# The Carlsson–Gelatt–Ehrenreich inversion and its convergence

The Carlsson–Gelatt–Ehrenreich (CGE) inversion recovers a pair potential $\phi(r)$ from the energy per atom $E(a)$ of a uniformly dilated crystal. We derive it as a series and find when that series converges. At each **Predict**, write down an answer before reading on.

## 1. Premises

1. **Lattice.** Identical atoms occupy an infinite three-dimensional Bravais lattice whose shape stays fixed while its length scale $a$ varies. Around any atom, shell $p$ holds $n_p$ atoms at distance $g_p a$, with $g_1<g_2<\dots$. Neither $n_p$ nor $g_p$ depends on $a$.
2. **Pair additivity.** The energy, measured from that of separated atoms, is a sum of pair terms with one function $\phi(r)$ for all $a$. Each bond is shared by two atoms, so
$$E(a)=\frac12\sum_{p\ge1}n_p\,\phi(g_pa).\tag{1}$$
3. **Data and decay.** $E(a)$ is known for all $a\ge a_{\min}$, and $a^s|E(a)|$ is bounded there for some $s>3$. We seek $\phi$ on $r\ge r_0=g_1a_{\min}$, among functions for which $r^s|\phi(r)|$ is bounded.

Measure distances and populations relative to the first shell, and define the lattice sum $A_s$:

$$\lambda_p=\frac{g_p}{g_1},\qquad w_p=\frac{n_p}{n_1},\qquad A_s=\sum_{p\ge1}n_p\lambda_p^{-s}.\tag{2}$$

The number of sites within a radius $R$ grows as $R^3$. The sites with $2^j\le\lambda_p<2^{j+1}$ therefore contribute at most a constant times $2^{j(3-s)}$ to $A_s$. These bounds form a convergent geometric series for $s>3$, so $A_s$ is finite and (1) converges absolutely.

## 2. Isolate the first shell

> **Predict.** You want $\phi$ at a given $r$. Which $a$ makes $r$ the shortest distance in (1)?

Choose $a=r/g_1$. Shell $p$ then lies at $\lambda_pr$. Multiplying (1) by $2/n_1$ and moving the outer shells to the other side gives

$$\phi(r)=\frac{2}{n_1}E\!\left(\frac{r}{g_1}\right)-\sum_{p\ge2}w_p\,\phi(\lambda_pr).\tag{3}$$

Define a known function $f$ and a linear operator $K$ by

$$f(r)=\frac{2}{n_1}E\!\left(\frac{r}{g_1}\right),\qquad (Kh)(r)=\sum_{p\ge2}w_p\,h(\lambda_pr).$$

Equation (3), which is equivalent to (1), becomes

$$(1+K)\phi=f.\tag{4}$$

Since $\lambda_p>1$ for $p\ge2$, the operator samples its argument at distances beyond $r$. It never calls for values below $r_0$.

## 3. Find the size of the operator

> **Predict.** What does $K$ do to the function $r^{-s}$?

Each dilation multiplies $r^{-s}$ by $\lambda_p^{-s}$, so the power law is an eigenfunction:

$$Kr^{-s}=\kappa_s\,r^{-s},\qquad \kappa_s=\sum_{p\ge2}w_p\lambda_p^{-s}=\frac{A_s-n_1}{n_1}.\tag{5}$$

The last equality holds because the first shell contributes $n_1$ to $A_s$.

For other functions, introduce the norm $\|h\|=\sup_{r\ge r_0}r^s|h(r)|$. By premise 3, both $\|f\|$ and $\|\phi\|$ are finite. The weights $w_p$ are positive and $|h(\lambda_pr)|\le\|h\|(\lambda_pr)^{-s}$, so summing over shells gives

$$\|Kh\|\le\kappa_s\|h\|.\tag{6}$$

Every power $K^k$ applied to such a function is thus an absolutely convergent multiple sum, whose terms may be taken in any order.

## 4. Iterate

> **Predict.** Use (3) to replace $\phi(\lambda_pr)$ on its own right-hand side. What sign, coefficient and argument does the new term in $E$ have?

The replacement brings in $(2/n_1)E(\lambda_pr/g_1)$, multiplied by $-w_p$. The coefficient is $-2n_p/n_1^2$ and the argument is $g_pr/g_1^2$.

In operator form, $\phi=f-K\phi$ has become $\phi=f-Kf+K^2\phi$. Each further substitution adds one term and one factor $-K$ to the remainder. By induction,

$$\phi=\phi_N+(-K)^{N+1}\phi,\qquad \phi_N=\sum_{k=0}^{N}(-K)^kf.\tag{7}$$

We call $(-K)^kf$ the term of order $k$. Letting $N$ grow produces the **CGE series**:

$$\begin{aligned}\phi(r)={}&\frac{2}{n_1}E\!\left(\frac{r}{g_1}\right)-\sum_{p\ge2}\frac{2n_p}{n_1^2}E\!\left(\frac{g_pr}{g_1^2}\right)\\&+\sum_{p,q\ge2}\frac{2n_pn_q}{n_1^3}E\!\left(\frac{g_pg_qr}{g_1^3}\right)-\cdots\end{aligned}\tag{8}$$

Throughout, convergence of (8) means convergence of $\phi_N$: each order is summed over all its shells, and the orders are then added in sequence.

## 5. A sufficient condition

> **Predict.** Which inequality on $\kappa_s$ forces the remainder in (7) to vanish?

Suppose $\kappa_s<1$. By (6), the term of order $k$ has norm at most $\kappa_s^k\|f\|$. Comparison with the geometric series shows that (8) converges absolutely and uniformly on $r\ge r_0$ to a function $\phi$ of finite norm, with

$$\|\phi-\phi_N\|\le\frac{\kappa_s^{N+1}}{1-\kappa_s}\,\|f\|.\tag{9}$$

To see that this limit solves (4), apply $1+K$ to the partial sum. Neighbouring terms cancel and leave

$$(1+K)\phi_N=f-(-K)^{N+1}f.$$

The right side tends to $f$. By (6) and (9), the left side tends to $(1+K)\phi$.

The solution is unique within the class of premise 3. The difference $\delta$ of two solutions obeys $\delta=-K\delta$, so $\|\delta\|\le\kappa_s\|\delta\|$, which forces $\delta=0$.

## 6. Necessity for a power-law tail

First take a pure power law, $E(a)=-\varepsilon\,(a_0/a)^s$, with an energy $\varepsilon>0$ and a reference length $a_0$. Then

$$f(r)=-\frac{2\varepsilon}{n_1}\left(\frac{g_1a_0}{r}\right)^s.$$

> **Predict.** If $\kappa_s\ge1$, does the pair potential cease to exist, or does the series fail to reach it?

By (5), $Kf=\kappa_sf$. Since $1+\kappa_s=A_s/n_1$, equation (4) has the solution

$$\phi_*(r)=\frac{f(r)}{1+\kappa_s}=-\frac{2\varepsilon}{A_s}\left(\frac{g_1a_0}{r}\right)^s\tag{10}$$

for every $s>3$. The orders of (8), however, form a geometric series of ratio $-\kappa_s=-(A_s-n_1)/n_1$, with partial sums

$$\phi_N=f\sum_{k=0}^{N}(-\kappa_s)^k=\phi_*\left[1-(-\kappa_s)^{N+1}\right].\tag{11}$$

The relative error has magnitude $\kappa_s^{N+1}$ and alternates in sign. For $\kappa_s=1$ the partial sums jump between $2\phi_*$ and zero, and for $\kappa_s>1$ their oscillation grows without bound. The potential exists, but the series does not reach it.

> **Predict.** Can a different shape of $E(a)$ at short distances restore convergence if the tail stays the same?

Assume now just that $a^sE(a)$ tends to a nonzero limit as $a\to\infty$. Then $u(r)=r^sf(r)$ is bounded and has a limit $u_\infty\ne0$. Inserting $f=r^{-s}u$ into the $k$-fold shell sum gives

$$(K^kf)(r)=\kappa_s^k\,r^{-s}\,\bar u_k(r).$$

Here $\bar u_k(r)$ is the average of $u(\lambda_{p_1}\cdots\lambda_{p_k}r)$ with the positive weights $\prod_{i=1}^k(w_{p_i}\lambda_{p_i}^{-s}/\kappa_s)$, which sum to one by (5).

Every argument in this average is at least $\lambda_2^kr$, which grows without bound with $k$. Hence $\bar u_k(r)\to u_\infty$, whatever the short-range shape. For $\kappa_s\ge1$ the terms of (8) do not tend to zero, and the series diverges at every $r\ge r_0$.

Together with Section 5 this proves the result. **Under premises 1–3, for an energy with a nonzero $a^{-s}$ tail, the CGE series converges if and only if**

$$\kappa_s<1,\qquad\text{that is,}\qquad A_s<2n_1.\tag{12}$$

All outer shells together must contribute less to $A_s$ than the first shell does.

## 7. The lattice sum for fcc

Let $a$ be the cube edge of the face-centred cubic (fcc) lattice. The sites are $(a/2)(l_1,l_2,l_3)$, with integers whose sum is even. With $Q=l_1^2+l_2^2+l_3^2$, the vectors of type $(1,1,0)$, $(2,0,0)$ and $(2,1,1)$ give shells of 12, 6 and 24 atoms at $Q=2$, 4 and 6. Thus $g_1=1/\sqrt2$, $\lambda^2=Q/2$, and (12) reads $A_s<24$.

> **Predict.** Shells 2 and 3 contribute $1/8+2/9$ to $\kappa_4$, which is less than one. Does that establish convergence?

It does not. All terms of (5) are positive, so a partial sum is a lower bound. To sum every shell, use Euler's integral

$$Q^{-s/2}=\frac{\pi^{s/2}}{\Gamma(s/2)}\int_0^\infty t^{s/2-1}e^{-\pi Qt}\,dt$$

and define, with $m$ running over all integers,

$$\theta_2(t)=\sum_m e^{-\pi t(m+1/2)^2},\quad \theta_3(t)=\sum_m e^{-\pi tm^2},\quad \theta_4(t)=\sum_m(-1)^me^{-\pi tm^2}.$$

The factor $[1+(-1)^{l_1+l_2+l_3}]/2$ selects the fcc sites from all integer triples. The sum of $e^{-\pi Qt}$ over these sites is therefore $\Theta=(\theta_3^3+\theta_4^3)/2$. We remove the origin and exchange sum and integral, as positivity permits:

$$A_s=\frac{(2\pi)^{s/2}}{\Gamma(s/2)}\int_0^\infty t^{s/2-1}\left[\Theta(t)-1\right]dt.$$

Poisson summation gives $\theta_3(1/t)=\sqrt t\,\theta_3(t)$ and $\theta_4(1/t)=\sqrt t\,\theta_2(t)$. Substituting $t\to1/t$ turns the part of the integral below $t=1$ into

$$\int_1^\infty\left[\tfrac12t^{(1-s)/2}\left(\theta_3^3+\theta_2^3\right)-t^{-s/2-1}\right]dt.$$

At large $t$ the combination $\theta_3^3+\theta_2^3$ tends to one. This constant part integrates to $1/(s-3)$, and the last term integrates to $-2/s$. Collecting the pieces,

$$A_s=\frac{(2\pi)^{s/2}}{\Gamma(s/2)}\left[\frac1{s-3}-\frac2s+\int_1^\infty G_s(t)\,dt\right],\tag{13}$$

$$G_s(t)=t^{s/2-1}(\Theta-1)+\tfrac12t^{(1-s)/2}\left(\theta_3^3+\theta_2^3-1\right).$$

The function $G_s$ is positive and decays exponentially, so $A_s$ diverges as $s$ falls to 3. By (2), $A_s$ decreases continuously and strictly towards $n_1$ as $s$ grows. There is consequently a single threshold $s_c$ with $A_{s_c}=24$, and the series converges for $s>s_c$.

## 8. Numerical illustration: $s=4$, 5 and 6 on fcc

Take a model fcc crystal with $E(a)=-\varepsilon(a_0/a)^s$ and an assumed $\varepsilon$ = 1 eV. We evaluate the potential at $r=g_1a_0$, where $a_0$ drops out. Quadrature of (13), followed by (5), gives:

| $s$ | $A_s$ | $\kappa_s$ |
|---|---|---|
| 4 | 25.338 | 1.112 |
| 5 | 16.968 | 0.4140 |
| 6 | 14.454 | 0.2045 |

Solving $A_s=24$ gives $s_c$ = 4.084.

> **Predict.** Which of the three series converge, and which converges fastest? What sign does $\phi_1$ have for $s=4$?

Equations (10) and (11) give the following values, in meV:

| | $s=4$ | $s=5$ | $s=6$ |
|---|---|---|---|
| $\phi_0$ | -166.7 | -166.7 | -166.7 |
| $\phi_1$ | 18.6 | -97.7 | -132.6 |
| $\phi_2$ | -187.3 | -126.2 | -139.6 |
| $\phi_5$ | 69.9 | -117.3 | -138.4 |
| $\phi_{10}$ | -331.5 | -117.9 | -138.4 |
| $\phi_*$ | -78.9 | -117.9 | -138.4 |

The series for $s=5$ and $s=6$ converge, the latter faster. The relative error $\kappa_s^{N+1}$ first falls below 0.01 at $N$ = 5 for $s=5$ and at $N$ = 2 for $s=6$.

For $s=4$ the lattice sum exceeds 24. The first correction outweighs the leading term, so $\phi_1$ is positive although $\phi_*$ is negative. Each further order multiplies the magnitude of the error by 1.112, and the partial sums move away from the value of -78.9 meV that solves (1).

Equation (11) gives the relative error the magnitude $\kappa_s^{N+1}$, plotted here for fcc on a logarithmic axis, where the values at whole $N$ lie on a straight line for each $s$. The lines for $s=5$ and $s=6$ fall through the tolerance of 0.01, the latter more steeply, while the line for $s=4$ rises. At the threshold $s_c$ = 4.084 between these behaviours, the magnitude stays equal to one at every order.

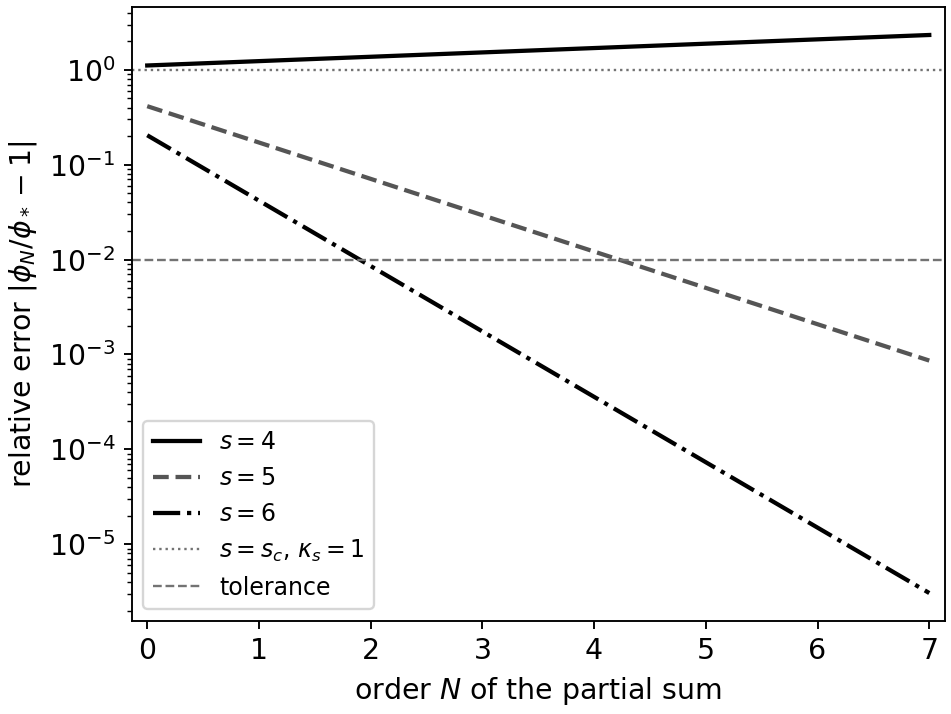

